# Conditional convergence in a sum of dislocation dipoles

Place two parallel screw dislocations, with Burgers vectors $+b$ and $-b$ along $z$, in a square cell of side $L$. Their separation $\delta\ll L$ lies along $x$. In isotropic linear elasticity, the displacement $u$ along $z$ is found by adding the fields of the pair and its periodic images. The images are taken from a rectangular block of cells, with width-to-height ratio $M_1/M_2$, which is then made ever larger at fixed shape.

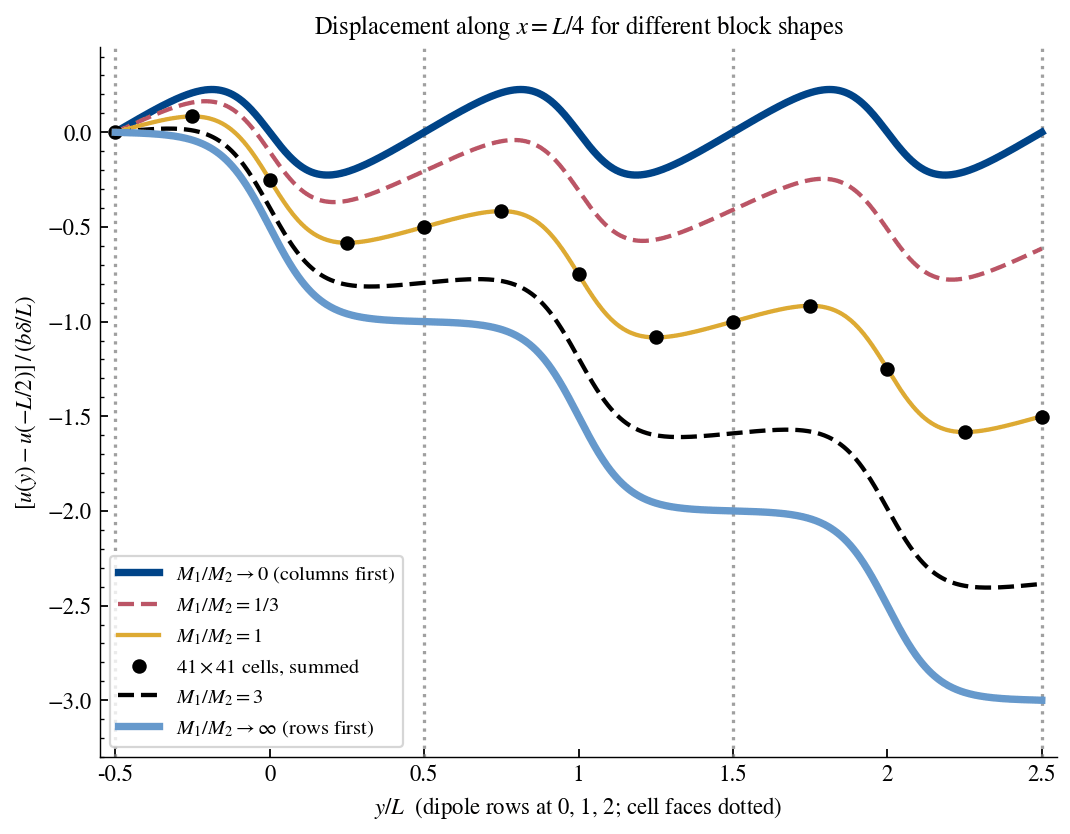

**A periodic sum.** Begin with the dark blue curve, for which infinite columns are summed first. It returns to the same height at every dotted line, so opposite cell faces match.

**A second limit.** The light blue curve comes from the same dipoles, with infinite rows summed first. It descends a staircase. Read its drop from one dotted line to the next and call it the full step.

**Shape, not size.** The yellow curve belongs to a square block. The black dots, summed over $41\times41$ cells, already lie on it, so its descent is no sign that too few cells were used. As a block grows, the field of each dipole at its edge weakens in inverse proportion to the block's size, but the number of edge dipoles grows in proportion to it. Their combined effect survives, and it depends on shape. The sum is *conditionally convergent*.

**A rule for the shape.** The two dashed curves have reciprocal ratios, $1/3$ and $3$. Add their heights at the right edge: about $-0.6$ and $-2.4$ give the height of the light blue curve there. The fractions of the full step therefore add up to one, as they must if each is

$$f=\frac{2}{\pi}\arctan\frac{M_1}{M_2}.$$

A square block is its own reciprocal, which fixes the drop of the yellow curve.

**What separates the limits.** All five curves differ only by straight ramps. A ramp is a uniform strain: it satisfies equilibrium and adds no dislocation, so neither condition can select the right curve. The mean stress can. Look at the slopes where the curves cross the inner dotted lines, midway between dipole rows. There the varying part of the field has almost died out, leaving the uniform strain exposed. The light blue curve is nearly level. The dark blue curve rises from about $-0.1$ to $+0.1$ between $y/L=0.4$ and $0.6$, which gives

$$\frac{\partial u}{\partial y}\approx\frac{0.2}{0.2}\,\frac{b\delta}{L^2}=\frac{b\delta}{L^2}.$$

Over one cell height this strain amounts to a displacement $b\delta/L$. Compare that with the full step you read. Subtracting the ramp that removes the mean stress turns the dark blue curve into the light blue one.

Periodic displacements thus carry a mean stress in this cell. To remove it, the cell vector along $y$ must itself tilt along $z$, by one full step downwards.